# Depth removed from a release layer by one laser pulse

## Model and conventions

I consider a release layer of thickness $h$ between a transparent carrier and a bonded wafer. One pulse of a single wavelength arrives through the carrier at normal incidence. I take it to be uniform across the irradiated area, so the problem is one-dimensional. The coordinate $x$ runs into the layer from its illuminated face, and the layer occupies $0\le x\le h$.

Fluence is energy per unit area, integrated over the pulse. By the surface fluence $F$ I mean the fluence that enters the layer at $x=0$, after any reflection. The absorption coefficient $A$ is an inverse length and refers to energy, not to field amplitude: to first order in its thickness $\delta$, a slice absorbs the fraction $A\delta$ of the energy that reaches it. I write $u(x)$ for the energy absorbed per unit volume by the end of the pulse.

Both derivations rest on four premises.

1. **One-way light.** The light travels toward increasing $x$. It is not scattered, and none returns from the back face.
2. **Fixed absorber.** The layer is homogeneous, and its absorption is independent of the intensity and of the energy already taken up. Material that has passed the threshold stays in place and keeps absorbing until the pulse ends.
3. **Local energy.** Absorbed energy stays where it was absorbed until the removal rule is applied.
4. **Sharp threshold.** After the pulse, material counts as removed wherever $u(x)>u_{\rm th}$, with $u_{\rm th}$ a positive constant. The rest counts as intact.

By premise 1, nothing behind a plane affects the energy deposited in front of it. I may therefore continue the material to $x\to\infty$, solve the problem for this half-space, and cut the answer off at $x=h$ afterwards. The result I want for the removed depth in the half-space is

$$
d=\frac{1}{A}\ln\frac{F}{F_{\rm th}},\qquad F_{\rm th}=\frac{u_{\rm th}}{A},\qquad F>F_{\rm th}. \tag{1}
$$

## Route 1: local transport and energy balance

Here I find the deposited energy at every depth and then locate the point where it crosses the threshold.

Let $I(x,t)$ be the intensity, and let the light cross the material with no delay. Beer's law in local form is

$$
\frac{\partial I}{\partial x}=-A\,I. \tag{2}
$$

Since $A$ is constant, (2) says that $\partial_x\left(Ie^{Ax}\right)=0$. With $I_0(t)$ the intensity entering at $x=0$, the solution is

$$
I(x,t)=I_0(t)\,e^{-Ax}.
$$

A slice between $x$ and $x+\delta$ receives the power $I(x,t)$ per unit area and passes on $I(x+\delta,t)$. By premises 1 and 3, the difference stays in the slice. Dividing by $\delta$ and letting $\delta\to0$, I obtain the balance for the running energy density $U(x,t)$:

$$
\frac{\partial U}{\partial t}=-\frac{\partial I}{\partial x}=A\,I_0(t)\,e^{-Ax}. \tag{3}
$$

Before the pulse $U=0$, and after it $U=u$. I integrate (3) over the pulse and use $\int I_0\,dt=F$:

$$
u(x)=A\,F\,e^{-Ax}. \tag{4}
$$

The shape and duration of the pulse have dropped out, because the depth dependence in (3) is the same at every instant.

The profile (4) decreases strictly, so its largest value is $u(0)=AF$. If $AF\le u_{\rm th}$, no point exceeds the threshold and nothing is removed. This identifies the threshold fluence as $F_{\rm th}=u_{\rm th}/A$.

For $F>F_{\rm th}$ the profile starts above $u_{\rm th}$ and falls to zero, so it crosses $u_{\rm th}$ once. The removed material is the interval $0\le x<d$, whose end satisfies

$$
A\,F\,e^{-Ad}=u_{\rm th}=A\,F_{\rm th}.
$$

Hence $e^{Ad}=F/F_{\rm th}$, and taking the logarithm gives (1).

The energy per unit area absorbed in the removed interval is

$$
\int_0^d u\,dx=F\left(1-e^{-Ad}\right)=F-F_{\rm th}.
$$

The fluence that passes the plane $x=d$ is therefore $F_{\rm th}$, whatever the value of $F$ above threshold.

## Route 2: a composition law and a global energy count

Here I use neither (2) nor the profile (4). I treat the depth as an unknown function of the fluence, find its form from a symmetry, and fix its scale by conservation of energy. I start from four statements about the half-space.

- **Proportionality.** The deposit is $u(x)=F\,p(x)$, with $p$ independent of $F$, and the fluence reaching any plane is proportional to $F$. The thin-slice definition of $A$ gives $p(0)=A$.
- **Regularity.** The function $p$ is positive and continuous, and it decreases strictly to zero.
- **Self-similarity.** The material behind any plane is a copy of the whole half-space, and it responds to the fluence reaching that plane as the original responds to the same surface fluence.
- **Complete absorption.** The half-space takes up the whole pulse: $\int_0^\infty u\,dx=F$.

### The unknown function

For $s\ge1$, I define $g(s)$ as the depth at which the deposit has fallen to $1/s$ of its surface value:

$$
p\big(g(s)\big)=\frac{p(0)}{s}. \tag{5}
$$

By regularity, $g$ exists, is unique, is continuous and increases from $g(1)=0$. The surface value of the deposit is $u_0=AF$, which reaches $u_{\rm th}$ at the fluence $F_{\rm th}=u_{\rm th}/A$. Above that fluence, removal ends where the deposit has fallen by the factor $u_0/u_{\rm th}=F/F_{\rm th}$, so

$$
d=g\!\left(F/F_{\rm th}\right). \tag{6}
$$

### The composition law

I choose $s_1,s_2\ge1$ and compare two pulses, each applied to fresh material.

The first has fluence $s_1F_{\rm th}$. It leaves the energy density $u_{\rm th}$ at the plane $x_1=g(s_1)$. That plane is the surface of a copy of the half-space, and a surface reaches $u_{\rm th}$ when it receives $F_{\rm th}$. The first pulse therefore delivers the fluence $F_{\rm th}$ to $x_1$.

The second has fluence $s_1s_2F_{\rm th}$. By proportionality it delivers $s_2F_{\rm th}$ to $x_1$. It removes everything in front of $x_1$, and from the copy behind $x_1$ it removes a further depth $g(s_2)$. By (6) its total depth is also $g(s_1s_2)$, so

$$
g(s_1s_2)=g(s_1)+g(s_2). \tag{7}
$$

To solve (7), I put $G(z)=g(e^z)$ for $z\ge0$, which turns it into $G(z_1+z_2)=G(z_1)+G(z_2)$. Induction gives $G(nz)=nG(z)$ for each positive integer $n$. Setting $z=1/n$ gives $G(1/n)=G(1)/n$, and then $G(m/n)=(m/n)\,G(1)$ for positive integers $m$ and $n$. Continuity extends this from the rationals to all $z\ge0$. With the positive length $\ell=G(1)$, I have

$$
g(s)=\ell\ln s. \tag{8}
$$

### The length

I now count the absorbed energy by levels of energy density instead of by depth. With $\Theta$ the unit step function,

$$
u(x)=\int_0^{u_0}\Theta\big(u(x)-v\big)\,dv.
$$

I integrate this over $x$. The integrand is non-negative, so Tonelli's theorem lets me exchange the two integrations. The inner integral is then the thickness of the region in which the deposit exceeds the level $v$, and by (5) that thickness is $g(u_0/v)$. Complete absorption gives

$$
F=\int_0^\infty u\,dx=\int_0^{u_0}g(u_0/v)\,dv. \tag{9}
$$

I insert (8) and substitute $v=u_0\eta$:

$$
F=\ell\,u_0\int_0^1(-\ln\eta)\,d\eta=\ell\,u_0\,\big[\eta-\eta\ln\eta\big]_0^1=\ell\,u_0.
$$

Since $u_0=AF$, it follows that $\ell=1/A$. Equations (6) and (8) now give (1), with the same threshold fluence as in route 1.

## The finite layer

The layer cannot lose more than its thickness. Setting $d=h$ in (1) gives the clearing fluence $F_h=F_{\rm th}e^{Ah}$, and the depth for all fluences is

$$
d=\begin{cases}
0, & F\le F_{\rm th},\\
A^{-1}\ln(F/F_{\rm th}), & F_{\rm th}<F\le F_h,\\
h, & F>F_h.
\end{cases} \tag{10}
$$

The fluence leaving the back face is $Fe^{-Ah}$. If a fixed fraction $R$ of the incident pulse is lost before it enters the layer, then $F=(1-R)F_{\rm inc}$. The factor cancels in the ratio of fluences, so (10) also holds for $F_{\rm inc}$ once both $F_{\rm th}$ and $F_h$ are divided by $1-R$.

I take a pulse of wavelength 355 nm and a layer of thickness 200 nm. For a model absorber I assume $A=$ 10⁵ cm$^{-1}$ at this wavelength and $u_{\rm th}=$ 3 kJ/cm³. The following numbers belong to that model.

The absorption length is $1/A=$ 100 nm, and the optical thickness is $Ah=$ 2. The threshold fluence is 30 mJ/cm², and the clearing fluence is 222 mJ/cm².

| $F$ (mJ/cm²) | $F/F_{\rm th}$ | $d$ (nm) | Fluence leaving the back face (mJ/cm²) |
|---|---|---|---|
| 40 | 1.33 | 28.8 | 5.41 |
| 60 | 2 | 69.3 | 8.12 |
| 120 | 4 | 139 | 16.2 |
| 240 | 8 | 200 | 32.5 |

Within the logarithmic range, doubling the fluence adds $(\ln2)/A=$ 69.3 nm to the depth. The last row lies above $F_h$, so its depth is the layer thickness.

## What each route assumes

### Route 1

Route 1 assumes a local law at every depth and instant. Premise 1 lets a single intensity describe the light. Premise 2 makes $A$ in (2) a constant, which gives the exponential and lets the time integral separate from the depth dependence. Premise 3 keeps a heat-flux term out of (3). Premise 4 enters in the last step, where the profile is turned into a depth.

This route needs no assumption about the form of the deposit. Its continuity, its strict decrease and the single crossing of the threshold all follow from (4).

### Route 2

Route 2 assumes properties of the whole pulse and makes no reference to time. Proportionality and self-similarity express premises 1 and 2 for light of one wavelength. Premise 3 lets me identify the energy taken from the light at a point with the energy found there, and premise 4 gives (6). Regularity is an assumption here, and I use it to define $g$ and to pass from rational to real arguments.

The logarithm comes from proportionality, regularity and self-similarity. The prefactor $1/A$ needs complete absorption and the surface value $p(0)=A$ as well. Beer's law is a consequence: inserting (8) with $\ell=1/A$ into (5) gives $p(x)=Ae^{-Ax}$. Conversely, (4) satisfies all four statements of route 2, so the two sets of assumptions describe the same medium.

Self-similarity does not follow from the other three statements. To show this, I split a pulse into two parts of equal fluence with absorption coefficients $a$ and $2a$, so that

$$
p(x)=\tfrac12\,a\,e^{-ax}+a\,e^{-2ax}.
$$

This deposit is proportional, regular and completely absorbed, but the mixture of the two parts changes with depth. With $y=e^{-ag}$, equation (5) becomes $y+2y^2=3/s$, whose positive root gives

$$
g(s)=-\frac1a\ln\frac{\sqrt{1+24/s}-1}{4}.
$$

Then $a\,g(9)=$ 1.48, whereas $2a\,g(3)=$ 1.39, so the composition law (7) is violated.

### The premise of continued absorption

Both routes need the material above threshold to keep absorbing. To show this, I change that part of premise 2 and let each slice become transparent on reaching $u_{\rm th}$. I also count such a slice as removed, so that the condition in premise 4 becomes $u(x)\ge u_{\rm th}$. This condition by itself leaves (1) unchanged, because the profile (4) decreases strictly.

Once the surface has reached threshold, a front at depth $\xi$ moves into the half-space. An increment $d\Phi$ of entering fluence deposits $Ae^{-A(x-\xi)}\,d\Phi$ at each $x>\xi$. Every increment has the same dependence on $x$, so the accumulated profile ahead of the front stays proportional to $e^{-Ax}$. It equals $u_{\rm th}$ at the front and is therefore $u_{\rm th}e^{-A(x-\xi)}$. Each slice behind the front holds $u_{\rm th}$. Conservation of energy at the end of the pulse gives

$$
F=u_{\rm th}\,\xi+\frac{u_{\rm th}}{A},\qquad\text{so}\qquad \xi=\frac1A\left(\frac{F}{F_{\rm th}}-1\right).
$$

This law has the same threshold as (1) and the same slope $1/u_{\rm th}$ at threshold. Because $s-1>\ln s$ for $s>1$, it gives a greater depth in the half-space at every fluence above threshold. At 60 mJ/cm² the model layer loses 100 nm if material turns transparent and counts as removed on reaching $u_{\rm th}$, and 69.3 nm under premises 1 to 4.

The plot below shows both laws against the surface fluence for the model layer, with $A=$ 10⁵ cm$^{-1}$ and $u_{\rm th}=$ 3 kJ/cm³, each cut off at the thickness $h=$ 200 nm. The curves leave zero together at $F_{\rm th}=$ 30 mJ/cm² with the same slope, and the logarithm then falls below the straight line. Material that turns transparent is cleared at 90 mJ/cm², whereas material that keeps absorbing needs $F_h=$ 222 mJ/cm².

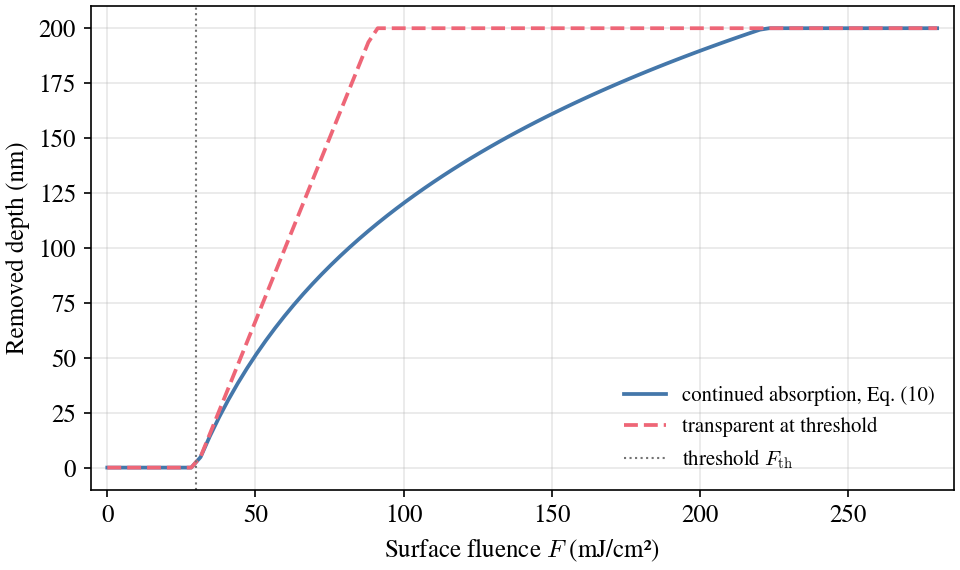

